# Slope of the saturation line of red phosphorus: margin comments on limits and scaling

**Conventions.** Pure red phosphorus is in equilibrium with an ideal vapour of P$_4$ and P$_2$, with no other gas present. $H_n$ and $S_n$ are the enthalpy and standard entropy of $n\,\mathrm P(s)\to \mathrm P_n(g)$, per mole of P$_n$ molecules. The solid has unit activity, and its volume is neglected until comment 8. With $P=p_2+p_4$ and $x_n=p_n/P$, the result under comment is

$$\frac{d\ln P}{d(1/T)}=-\frac{\bar H}{R},\qquad \bar H=x_4H_4+x_2H_2 .$$

**Numbers.** They belong to a model of this vapour, whose parameters are all assumed. At the reference temperature $T_0=$ 700 K they are $H_4=$ 130 kJ/mol, $H_2=$ 180 kJ/mol, $S_4=$ 190 J/(mol K) and $S_2=$ 170 J/(mol K). The standard pressure is $P^\circ=$ 100 kPa. Both reactions have the same assumed, constant heat capacity change $C=$ −20 J/(mol K).

## 1. Where the derivatives of the mole fractions go

The van 't Hoff equation gives $d\ln p_n/d(1/T)=-H_n/R$ for each species. Since $\ln P=\ln p_n-\ln x_n$ for every $n$, averaging with the weights $x_n$ gives

$$d\ln P=\sum_n x_n\,d\ln p_n-\sum_n x_n\,d\ln x_n .$$

The last sum is $\sum_n dx_n=d(1)=0$. The composition may therefore change along the line without adding a term to the slope. The step also holds when $H_n$ depends on temperature.

## 2. Which groups control the slope

Write $D=H_2-H_4$ and $\Sigma=S_2-S_4$. The common $C$ cancels from both, so they are independent of temperature. Define

$$\delta=\frac{D}{RT},\qquad \sigma=\frac{\Sigma}{R},\qquad r=\frac{p_2}{p_4}=e^{\sigma-\delta},\qquad x_2=\frac{r}{1+r}.$$

The standard pressure cancels from $r$. In dimensionless form,

$$\frac{d\ln P}{d\ln T}=\frac{\bar H}{RT}=\frac{H_4}{RT}+\delta\,x_2(\sigma-\delta).$$

Three groups, $H_4/RT$, $\delta$ and $\sigma$, fix the logarithmic slope. P$_2$ enters through the excess $E=\bar H-H_4=Dx_2$.

| $T$ / K | $P$ / kPa | $x_2$ | $E$ / (J/mol) | $\bar H$ / (kJ/mol) | $\bar H/RT$ |
|---|---|---|---|---|---|
| 500 | 0.0189 | 5.39 × 10⁻⁷ | 0.0270 | 134 | 32.2 |
| 600 | 3.93 | 4.00 × 10⁻⁶ | 0.200 | 132 | 26.5 |
| 700 | 167 | 1.68 × 10⁻⁵ | 0.838 | 130 | 22.3 |

## 3. The two ends and the middle

Expanding $x_2=r/(1+r)$ gives

- for $r\ll1$: $\bar H=H_4+D(r-r^2+\dots)$;
- for $r\gg1$: $\bar H=H_2-D(r^{-1}-r^{-2}+\dots)$;
- near $r=1$, with $y=\sigma-\delta$: $\bar H=\tfrac12(H_4+H_2)+D\left(\tfrac{y}{4}-\tfrac{y^3}{48}+\dots\right)$.

The entropy difference moves the system through these regimes at fixed $T$ and $D$: $\sigma\to-\infty$ gives the first and $\sigma\to+\infty$ the second. The crossover lies at $\Sigma=D/T$. At 700 K this is 71.4 J/(mol K), whereas the model has $\Sigma=$ −20 J/(mol K). The model is on the P$_4$ side.

## 4. Heating need not produce a crossover

Take $D>0$. As $T\to0$, $E\to De^{\sigma}e^{-D/RT}$, so P$_4$ sets the slope whatever the value of $\sigma$. In the formal limit $T\to\infty$, with $D$ and $\Sigma$ held constant,

$$x_2\to x_\infty=\frac1{1+e^{-\sigma}},\qquad E=D\left[x_\infty-x_\infty(1-x_\infty)\delta+\dots\right].$$

Equal pressures require $T_\times=D/\Sigma$, which is positive when $\Sigma>0$. For $\Sigma\le0$, $x_2$ stays below $x_\infty\le\tfrac12$ and the saturation line has no crossover. This is the model's case, with $x_\infty=$ 0.0828.

Where $\sigma>\ln3$, $x_2$ rises from $\tfrac14$ to $\tfrac34$ as $y$ runs from $-\ln3$ to $\ln3$. The corresponding interval of $1/T$ has width $2R\ln3/D$. For the model's $D$, combined with a $\Sigma$ above $R\ln3$, it would be 3.65 × 10⁻⁴ K$^{-1}$.

## 5. A bound that does not need the P$_2$ enthalpy

The excess vanishes for $D\to0$, because the enthalpies coincide, and for $D\to\infty$, because P$_2$ disappears. At fixed $T$ and $\sigma$ it has a maximum between these limits. Setting the derivative of $E/RT=\delta/(1+e^{\delta-\sigma})$ to zero gives

$$(\delta-1)e^{\delta-\sigma}=1\quad\Rightarrow\quad \delta_*=1+W(e^{\sigma-1}),$$

where $W$ is the principal Lambert function, defined by $We^W=z$. The left side increases for $\delta>0$, so the root is unique. At the root $x_2=(\delta_*-1)/\delta_*$, hence

$$E\le RT\,W(e^{\sigma-1})\qquad(D\ge0).$$

With the model's $\sigma$ at 700 K, the bound is 187 J/mol. An error in $H_2$ cannot push the P$_2$ contribution above this value as long as $H_2\ge H_4$.

How does the P$_2$ excess respond if $H_2$ is uncertain? The plot shows $E$ against $D$ at 700 K, with $\Sigma$ held at −20 J/(mol K). The curve rises from zero, touches the bound at $D=$ 6.01 kJ/mol and then falls, so that at the model's $D=$ 50 kJ/mol it lies far below the bound.

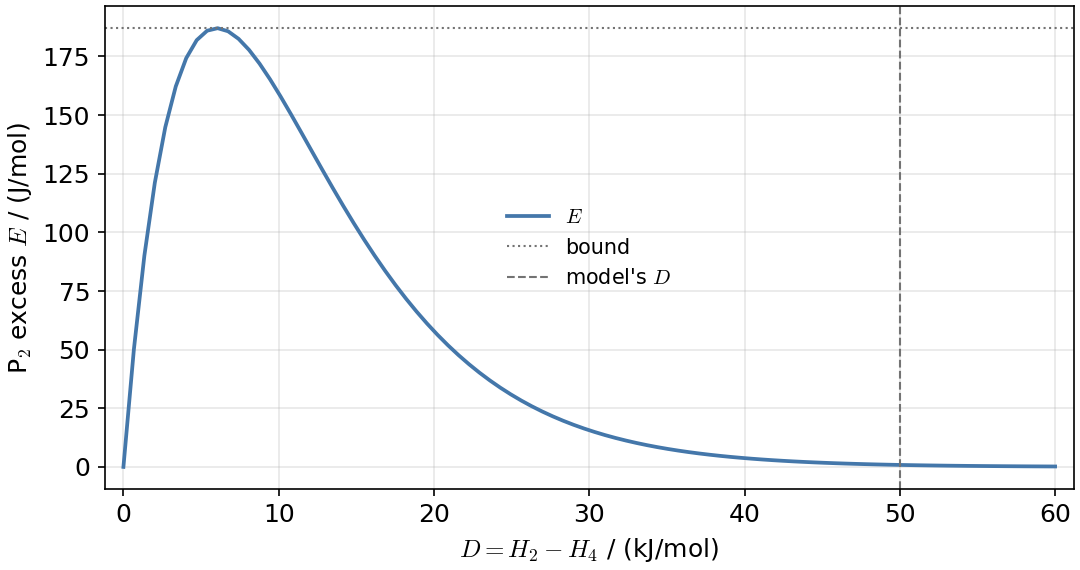

## 6. Curvature has two sources

Differentiating $\ln x_n=\ln p_n-\ln P$ gives $dx_n/dT=x_n(H_n-\bar H)/(RT^2)$. Therefore

$$\frac{d\bar H}{dT}=C+\frac{x_2x_4D^2}{RT^2}.$$

The second term comes from the changing composition and is never negative. At fixed $T$ and $D$ it peaks at $x_2=\tfrac12$ with the value $D^2/(4RT^2)$.

At 700 K the composition term is 0.0103 J/(mol K), smaller than $|C|$. Its peak value would be 153 J/(mol K), larger than $|C|$. The two terms cancel when $x_2x_4=k$ with $k=|C|RT^2/D^2$. The root on the P$_4$ side is

$$x_2=\tfrac12\left(1-\sqrt{1-4k}\right),$$

which is 0.0337 here. Reaching it at this temperature and $D$ would take $\Sigma=$ 43.5 J/(mol K). A straight plot of $\ln P$ against $1/T$ thus does not prove a single vapour species: the two terms can cancel locally.

## 7. Per mole of vapour or per mole of atoms

$\bar H$ refers to one mole of vapour molecules. That mole contains $\bar n=4x_4+2x_2$ moles of atoms, so the enthalpy needed to vaporise one mole of atoms is $\bar H/\bar n$. Its limits are $H_4/4$ and $H_2/2$, in the model 32.5 and 90 kJ/mol at $T_0$. Between the pure-P$_4$ and pure-P$_2$ limits the slope grows by the factor $H_2/H_4=$ 1.38, and the enthalpy per atom by twice that factor, 2.77. A slope converts to a heat per atom once the composition is known.

## 8. The pressure scale hidden in the solid

Now let the solid have molar volume $V_s$ per mole of atoms and bear the pressure $P$ of its own vapour. Equality of chemical potentials, $\mu_n=n\mu_s(T,P)$, gives

$$d\ln p_n=-\frac{H_n}{R}\,d(1/T)+\frac{nV_s}{RT}\,dP,$$

with $H_n$ taken at the actual pressure of the solid. Averaging as in comment 1 and collecting $d\ln P$ yields

$$\frac{d\ln P}{d(1/T)}=-\frac{\bar H}{R(1-\varphi)},\qquad \varphi=\frac{\bar nV_sP}{RT}<1 .$$

Here $\varphi$ is the volume of solid consumed divided by the volume of vapour formed. For $\varphi\ll1$ the slope gains the factor $1+\varphi$. The pressure scale is $RT/(\bar nV_s)$, at which the two volumes would be equal within the ideal-vapour premise.

With an assumed $V_s=$ 15 cm$^3$/mol, this scale is 97.0 MPa at 700 K. The tabulated pressure gives $\varphi=$ 0.00173 to leading order. The corresponding correction $\varphi\bar H=$ 224 J/mol exceeds the P$_2$ excess $E$ at that temperature. In this model at 700 K, the volume of the solid therefore changes the slope more than the second vapour species does.